# Substrate collection by a wire in an array

A wire growing through a hole in a mask receives adatoms that land on the mask and diffuse to its foot. Neighbouring wires draw on the same surface, so each wire has a finite feeding area. The rate of collection follows from a diffusion problem on one cell of the array.

## Premises and conventions

1. The wire has a circular foot of radius $R$ that fills its mask opening. The mask around it is flat and uniform. The distance from the wire axis is $r$.
2. The vapour creates mobile adatoms on the mask at a uniform rate $J$ per area and time. Adatoms created on the wire itself are not counted here.
3. Adatoms diffuse with coefficient $D$ and desorb after a mean residence time $\tau$. They do not nucleate on the mask. The surface diffusion length is $s=\sqrt{D\tau}$.
4. The adatom density $n$ is steady, and $R$ is constant.
5. The wire is a perfect sink: $n(R)=0$.
6. The wires form an infinite square array of pitch $p$. The lines midway between neighbours are mirror lines, so no net flux crosses them. The square cell is replaced by a circle of equal area, with radius $C$ given by $\pi C^2=p^2$ and $C>R$. The zero-flux condition is carried over to this circle: $n'(C)=0$.

A prime denotes $d/dr$. The functions $I_\nu$ and $K_\nu$ are the modified Bessel functions of the first and second kind.

## The balance equation

The outward flux per length is $-Dn'$. A ring between $r$ and $r+dr$ gains $2\pi\,(rDn')'\,dr$ by diffusion, gains $2\pi r\,J\,dr$ from the vapour and loses $2\pi r\,(n/\tau)\,dr$ by desorption. In the steady state these terms sum to zero. Division by $2\pi r\,dr$ gives

$$\frac{D}{r}\,(r n')'-\frac{n}{\tau}+J=0 .$$

Multiplication by $\tau$ turns this into

$$\frac{s^2}{r}\,(r n')'-n+J\tau=0. \tag{1}$$

## The density profile

The constant $n=J\tau$ solves (1). The difference $y=J\tau-n$ obeys the homogeneous equation

$$y''+\frac{y'}{r}-\frac{y}{s^2}=0,$$

which is the modified Bessel equation of order zero in the variable $r/s$. Its general solution is

$$y=\alpha K_0(r/s)+\beta I_0(r/s).$$

From $K_0'(x)=-K_1(x)$ and $I_0'(x)=I_1(x)$, where the prime here means $d/dx$, the condition $y'(C)=0$ reads

$$-\alpha K_1(C/s)+\beta I_1(C/s)=0 .$$

It is satisfied by $\alpha=A\,I_1(C/s)$ and $\beta=A\,K_1(C/s)$ with one remaining constant $A$. Define

$$g(r)=K_0(r/s)\,I_1(C/s)+I_0(r/s)\,K_1(C/s).$$

Then $y=A\,g(r)$. The sink condition $n(R)=0$ means $y(R)=J\tau$, so $A=J\tau/g(R)$. This division is allowed because all four Bessel functions are positive for positive argument, which makes $g(R)>0$. The profile is therefore

$$n(r)=J\tau\left[1-\frac{g(r)}{g(R)}\right]. \tag{2}$$

The derivative of $g$ is

$$g'(r)=-\frac1s\left[K_1(r/s)\,I_1(C/s)-I_1(r/s)\,K_1(C/s)\right].$$

Since $K_1$ decreases and $I_1$ increases with its argument, $K_1(r/s)>K_1(C/s)$ and $I_1(C/s)>I_1(r/s)$ for $r<C$. The bracket is then positive and $g$ falls from $R$ to $C$. Hence $n$ rises from zero at the wire to its maximum at the cell edge, and it stays below $J\tau$ because $g>0$.

The maximum follows from the Wronskian relation $I_0(x)K_1(x)+I_1(x)K_0(x)=1/x$, which gives $g(C)=s/C$:

$$n(C)=J\tau\left[1-\frac{s}{C\,g(R)}\right]. \tag{3}$$

## The collection rate

The flux toward the wire at its edge is $+Dn'(R)$, since $n$ increases outward. Around the circumference the wire collects

$$Q=2\pi R\,D\,n'(R)=-2\pi R\,D\,J\tau\,\frac{g'(R)}{g(R)} .$$

With $D\tau=s^2$ and the expression for $g'$, one factor $s$ cancels:

$$\boxed{Q=2\pi R J s\,B,\qquad B=\frac{K_1(R/s)\,I_1(C/s)-I_1(R/s)\,K_1(C/s)}{K_0(R/s)\,I_1(C/s)+I_0(R/s)\,K_1(C/s)}} \tag{4}$$

The factor $B$ is dimensionless, and $Q$ is a number of atoms per time.

## Collected and desorbed shares

Multiply the balance equation by $2\pi r$ and integrate from $R$ to $C$. The diffusion term gives $2\pi D\,[Cn'(C)-Rn'(R)]=-Q$, so

$$Q=\pi(C^2-R^2)J-\frac{2\pi}{\tau}\int_R^C n\,r\,dr. \tag{5}$$

The first term is the whole supply to the mask in one cell. The second is the desorption loss, which is positive because $n>0$ for $r>R$. The collected share

$$\eta=\frac{Q}{\pi(C^2-R^2)J}$$

thus satisfies $0<\eta<1$.

## Long diffusion length

Let $s\to\infty$ at fixed $R$, $C$ and $J$. For small $x$ the leading forms are $K_1(x)\to1/x$, $I_1(x)\to x/2$ and $I_0(x)\to1$, while $K_0(x)$ grows as $-\ln x$. The numerator of $B$ tends to

$$\frac{s}{R}\,\frac{C}{2s}-\frac{R}{2s}\,\frac{s}{C}=\frac{C^2-R^2}{2RC}.$$

In the denominator the second term behaves as $s/C$. The first behaves as $K_0(R/s)\,C/(2s)$. Their ratio is $K_0(R/s)\,C^2/(2s^2)$, which tends to zero because a logarithm grows more slowly than a power. Hence $B\to(C^2-R^2)/(2Rs)$ and

$$Q\to\pi(C^2-R^2)J. \tag{6}$$

In this limit the wire collects as many adatoms per time as the vapour creates on the mask of its cell.

**How long is long enough.** A bound on the loss answers this. Let $n_0$ be the density without desorption at the same $J$ and $D$. It obeys $(rn_0')'=-rJ/D$ with $n_0(R)=0$ and $n_0'(C)=0$. One integration gives $rn_0'=J(C^2-r^2)/(2D)$, and a second gives

$$n_0(r)=\frac{J}{D}\left[\frac{C^2}{2}\ln\frac rR-\frac{r^2-R^2}{4}\right].$$

The difference $w=n_0-n$ obeys $(rw')'=-rn/s^2\le0$. So $rw'$ decreases with $r$ and reaches zero at $C$, which means $w'\ge0$ throughout the cell. Together with $w(R)=0$ this gives $w\ge0$, or $n\le n_0$. Putting $n_0$ for $n$ in the loss term of (5) therefore overestimates the loss. The two integrals needed are

$$\int_R^C r\ln\frac rR\,dr=\frac{C^2}{2}\ln\frac CR-\frac{C^2-R^2}{4},\qquad \int_R^C r(r^2-R^2)\,dr=\frac{(C^2-R^2)^2}{4}.$$

After division by the supply $\pi(C^2-R^2)J$ the result is

$$1-\frac{\Lambda^2}{s^2}\le\eta<1,\qquad \Lambda^2=\frac{C^4\ln(C/R)}{2(C^2-R^2)}-\frac{3C^2-R^2}{8}. \tag{7}$$

Moreover, $(rw')'=-rn/s^2$ with $n\le n_0$ shows that $w$ is at most of order $1/s^2$ at fixed $J$ and $D$. Hence $n\to n_0$, and $\Lambda^2/s^2$ is the leading form of the lost share $1-\eta$ as $s\to\infty$.

The condition for nearly complete collection is thus $s\gg\Lambda$. At fixed $R/C$ this is met when $s\gg C$. For a thin wire, $R\ll C$, (7) gives $\Lambda^2\approx C^2\left[\tfrac12\ln(C/R)-\tfrac38\right]$. At fixed $C$, $\Lambda^2$ grows logarithmically as the wire is made thinner.

## Two further limits

**Isolated wire.** Let $C\to\infty$ at fixed $R$ and $s$. Then $K_1(C/s)/I_1(C/s)\to0$, and (4) becomes

$$Q_\infty=2\pi RJs\,\frac{K_1(R/s)}{K_0(R/s)}. \tag{8}$$

For finite $C$ the numerator of $B$ contains a subtracted positive term and the denominator an added one. Hence $Q<Q_\infty$: neighbours reduce the collection of each wire.

**Straight edge.** Let $R/s$ and $C/s$ both tend to infinity with $(C-R)/s$ fixed. The leading forms $I_\nu(x)\to e^x/\sqrt{2\pi x}$ and $K_\nu(x)\to\sqrt{\pi/(2x)}\,e^{-x}$ put the same prefactor on all four products in $B$. It cancels, leaving

$$B\to\tanh\frac{C-R}{s}. \tag{9}$$

This is the result for a strip of width $C-R$ with a sink on one side and no flux through the other. If the strip is also much wider than $s$, then $B\to1$ and the wire collects as many adatoms as the vapour creates on a border of width $s$.

## Illustration: InAs wires in a silicon nitride mask

Consider a model square array of InAs wires at a pitch of 250 nm, with wire radius $R=$ 40 nm. The adatoms counted are indium. The diffusion length on the mask is assumed to be $s=$ 300 nm, and the supply is assumed to be $J=$ 2 atoms per nm² and second. The results below belong to this model.

The equal-area cell has radius $C=p/\sqrt\pi=$ 141.0 nm. The arguments are $R/s=$ 0.1333 and $C/s=$ 0.4702. Equation (4) then gives:

| Quantity | Value |
|---|---|
| Numerator of $B$ | 1.650 |
| Denominator of $B$, equal to $g(R)$ | 2.317 |
| $B$ | 0.7122 |
| Collection rate $Q$ | 1.07 × 10⁵ atoms per second |
| Full supply $\pi(C^2-R^2)J$ | 1.15 × 10⁵ atoms per second |
| Collected share $\eta$ | 0.934 |

The length in (7) is $\Lambda=$ 79.8 nm, so the collected share must be at least 0.929. The value in the table respects this bound. Desorption removes 6.57 % of the supply. By (3), the density at the cell edge is 0.0820 of the value $J\tau$ that a mask without wires would carry.

An isolated wire with the same $R$, $s$ and $J$ would collect 5.15 × 10⁵ atoms per second by (8), which is 4.80 times the rate in the array. In the array, the area of the cell limits what the wire can receive: its collection rate of 1.07 × 10⁵ indium atoms per second corresponds to the full supply of 5.37 × 10⁴ nm² of mask, out of the 5.75 × 10⁴ nm² in its cell.

How does the collection rate pass from the limit set by the cell to that of an isolated wire as the pitch grows? The plot shows $Q$ from (4) against $p$, with $R=$ 40 nm, $s=$ 300 nm and $J=$ 2 atoms per nm² and second held fixed, together with the full supply $\pi(C^2-R^2)J$ and the isolated-wire rate $Q_\infty$. At small pitch $Q$ follows the full supply, and at large pitch it levels off at $Q_\infty$, staying below both limits in between.

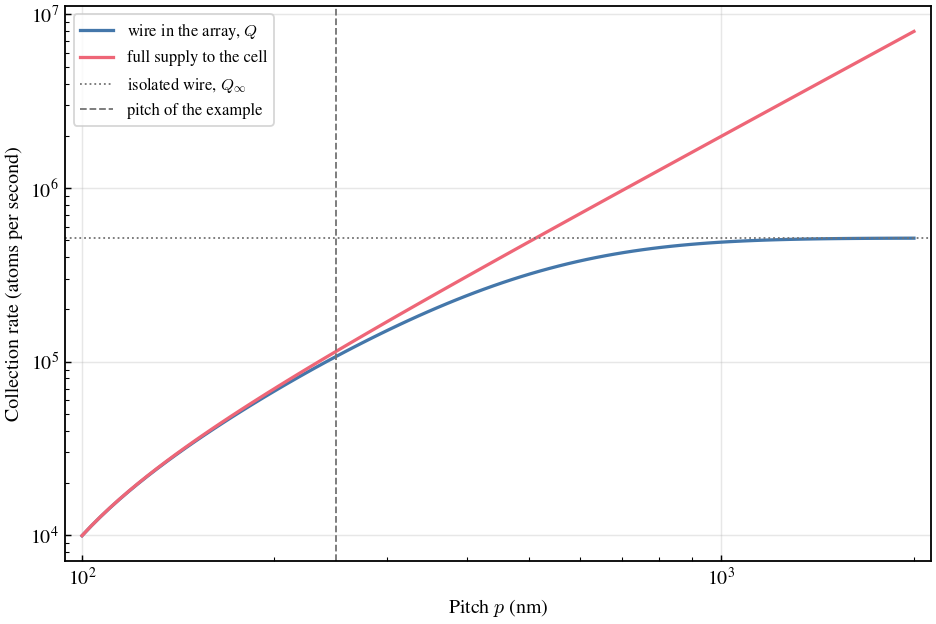

